# Critical current density of a short bonded pad stack

## Statement

A uniform metal stack of height $H$ carries a current density of magnitude $j$ along its axis. Barriers at both ends and the side walls pass no atoms. After cooling, and before the current is switched on, the stack holds a uniform hydrostatic stress $\sigma_T<S$, where $S$ is the tensile strength. Then the stress stays below $S$ at every finite time if and only if

$$j\le j_c=\frac{2\Omega\,(S-\sigma_T)}{|Z^*|\,e\,\rho\,H}.$$

The bond at midplane keeps the stress $\sigma_T$ throughout. For a stack that starts stress-free, $\sigma_T=0$, the bound is $2\Omega S/(|Z^*|e\rho H)$ and the midplane stays at zero stress.

**Conventions.** Tension is positive, $e>0$, and $x$ runs from the cathode end ($x=0$, where electrons enter) to the anode end ($x=H$). $\Omega$ is the atomic volume, $\rho$ the resistivity and $Z^*<0$ the effective charge number, so the net electromigration force on an atom is $|Z^*|e\rho j$ towards $+x$.

**Premises.** Temperature, diffusivity $D$ and resistivity are uniform and constant. The stress changes by $-B$ times the relative change in atom concentration, with one constant $B>0$.

**Setting.** An Al pad stack of height 2000 nm between TiN barriers operates at $T=$ 400 K. The model uses these assumed parameters:

- strength $S=$ 500 MPa
- atomic volume $\Omega=$ 0.017 nm³
- $|Z^*|=$ 4
- resistivity $\rho=$ 40 Ω nm
- stress-free temperature $T_0=$ 450 K
- a rigid enclosure, formed by barriers and dielectric, with linear expansion $\alpha_w=$ 3 ppm/K

## Wrong attempt

> **This attempt is wrong. Its answer must not be used.**
>
> **W1.** In steady state no atoms flow, so the stress gradient balances the electromigration force:
> $$\frac{d\sigma}{dx}=-\frac{|Z^*|e\rho j}{\Omega}.$$
>
> **W2.** Before the current is switched on, nothing has moved any atoms, so the stack is stress-free. The atom content is conserved, hence
> $$\int_0^H\sigma\,dx=0.$$
>
> **W3.** The two conditions give
> $$\sigma(x)=\frac{|Z^*|e\rho j}{\Omega}\left(\frac H2-x\right).$$
> The largest tension is at $x=0$. Setting it equal to $S$ gives
> $$j_w=\frac{2\Omega S}{|Z^*|e\rho H},$$
> which is 3.32 × 10¹¹ A/m² in the setting.

## Symptom

The answer $j_w$ does not contain the cooling $T_0-T$. Yet cooling alone can bring the stack to its strength. With the thermal stress derived below, $\sigma_T=S$ is reached after cooling by

$$\Delta T_S=\frac{S}{(C_{11}+2C_{12})(\alpha-\alpha_w)},$$

which is 109 K in the model. At that point the stack is at its strength with no current at all, while $j_w$ still permits a positive current. A correct bound must fall to zero there.

## Faulty line

The fault is in **W2**. That no atoms have moved fixes the atom content, but it does not make the stress zero. The metal was cooled inside an enclosure that shrinks less than it does, so it is under tension before any current flows. Conservation of atoms preserves this initial mean stress:

$$\int_0^H\sigma\,dx=\sigma_T H.$$

W1 is sound, and W3 follows correctly from a false premise.

## Mended derivation

**1. Thermal tension.** The Al is bonded to the rigid enclosure on all sides. To first order in strain, with constant coefficients, cooling from $T_0$ to $T$ leaves the same elastic strain in every direction:

$$\varepsilon=(\alpha-\alpha_w)(T_0-T).$$

In a cubic crystal an isotropic strain produces an equal normal stress on every plane and no shear,

$$\sigma_T=(C_{11}+2C_{12})\,\varepsilon .$$

This does not depend on crystal orientation, so all grains share the same stress and the stack is in equilibrium. The compiled values for Al are $C_{11}=$ 106.75 GPa and $C_{12}=$ 60.41 GPa (Blaschke, room temperature) and $\alpha=$ 23.1 ppm/K (Kaye and Laby Online, 293 K). Taken as constant over the cooling range, they give $\sigma_T=$ 229 MPa in the model.

**2. Transport.** The chemical potential of an atom is $\mu=\mu_0-\Omega\sigma$. With concentration $1/\Omega$ to leading order, the atom flux towards $+x$ is

$$J=\frac{D}{k_BT}\left(\frac{\partial\sigma}{\partial x}+G\right),\qquad G=\frac{|Z^*|e\rho j}{\Omega}.$$

Atom conservation and the stress–concentration relation then give

$$\frac{\partial\sigma}{\partial t}=\kappa\,\frac{\partial^2\sigma}{\partial x^2},\qquad \kappa=\frac{B\Omega D}{k_BT},$$

with $\partial\sigma/\partial x=-G$ at both blocked ends and $\sigma=\sigma_T$ at $t=0$.

**3. Solution.** Expanding $H/2-x$ in cosines on $0\le x\le H$ leaves the odd terms, with coefficients $4H/(n^2\pi^2)$. Hence

$$\sigma(x,t)=\sigma_T+G\left(\frac H2-x\right)-\frac{4GH}{\pi^2}\sum_{n=1,3,5,\dots}\frac{\cos(n\pi x/H)}{n^2}\,e^{-n^2\pi^2\kappa t/H^2}.$$

Each term of the sum obeys the diffusion equation and has zero slope at the ends. At $t=0$ the sum cancels the linear part and leaves $\sigma_T$. At $x=H/2$ every cosine with odd $n$ vanishes, as does the linear part, so the midplane stays at $\sigma_T$.

**4. Place of the largest tension.** The quantity $q=\partial\sigma/\partial x+G$ also obeys the diffusion equation. It starts at $G$ and is zero at both ends for $t>0$. By the maximum principle $0\le q\le G$, so $\partial\sigma/\partial x\le0$ and the largest tension is at the cathode end.

**5. Critical current.** At $x=0$,

$$\sigma(0,t)=\sigma_T+\frac{GH}{2}\left[1-\frac{8}{\pi^2}\sum_{n=1,3,5,\dots}\frac{e^{-n^2\pi^2\kappa t/H^2}}{n^2}\right].$$

Since the sum of $1/n^2$ over odd $n$ is $\pi^2/8$, the bracket starts at 0. It rises steadily towards 1 and stays below 1 at every finite time. For $j>0$ the strength is therefore reached at a finite time exactly when $\sigma_T+GH/2>S$. At $j=0$ the stress remains $\sigma_T<S$. Inserting $G$ gives the stated $j_c$. The constants $B$ and $D$ set the pace of the rise and drop out of the bound. $\blacksquare$

## Size of the error

The attempt overstates the bound by

$$j_w-j_c=\frac{2\Omega\sigma_T}{|Z^*|e\rho H},\qquad \frac{j_w}{j_c}=\frac{S}{S-\sigma_T}.$$

For the model stack:

| Quantity | Wrong attempt | Mended derivation |
|---|---|---|
| Midplane stress (MPa) | 0 | 229 |
| Critical current density (A/m²) | 3.32 × 10¹¹ | 1.80 × 10¹¹ |
| Steady cathode stress at that current, thermal tension included (MPa) | 729 | 500 |

The wrong bound is too high by a factor of 1.84, an excess of 84.3 % over the correct one. The ratio depends on $S$ and $\sigma_T$ alone: $\Omega$, $Z^*$, $\rho$ and $H$ cancel. At $j_w$ the steady profile would put the cathode end at $S+\sigma_T$, so the model stack reaches its strength at a finite time under a current that the attempt had declared to be the limit.

Cooling $T_0-T$ is the varied parameter in the plot of both bounds, with $S=$ 500 MPa, $H=$ 2000 nm and the other material parameters of the model held fixed. The two bounds agree without cooling; $j_c$ then falls linearly towards zero at $\Delta T_S=$ 109 K, while $j_w$ does not change. The vertical line marks the model stack, cooled by 50 K.

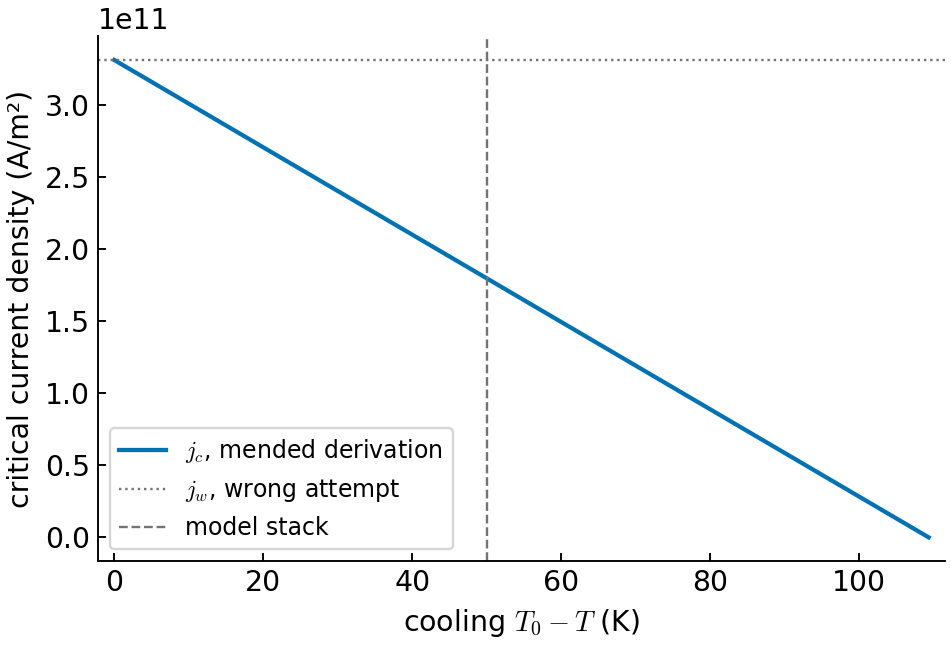

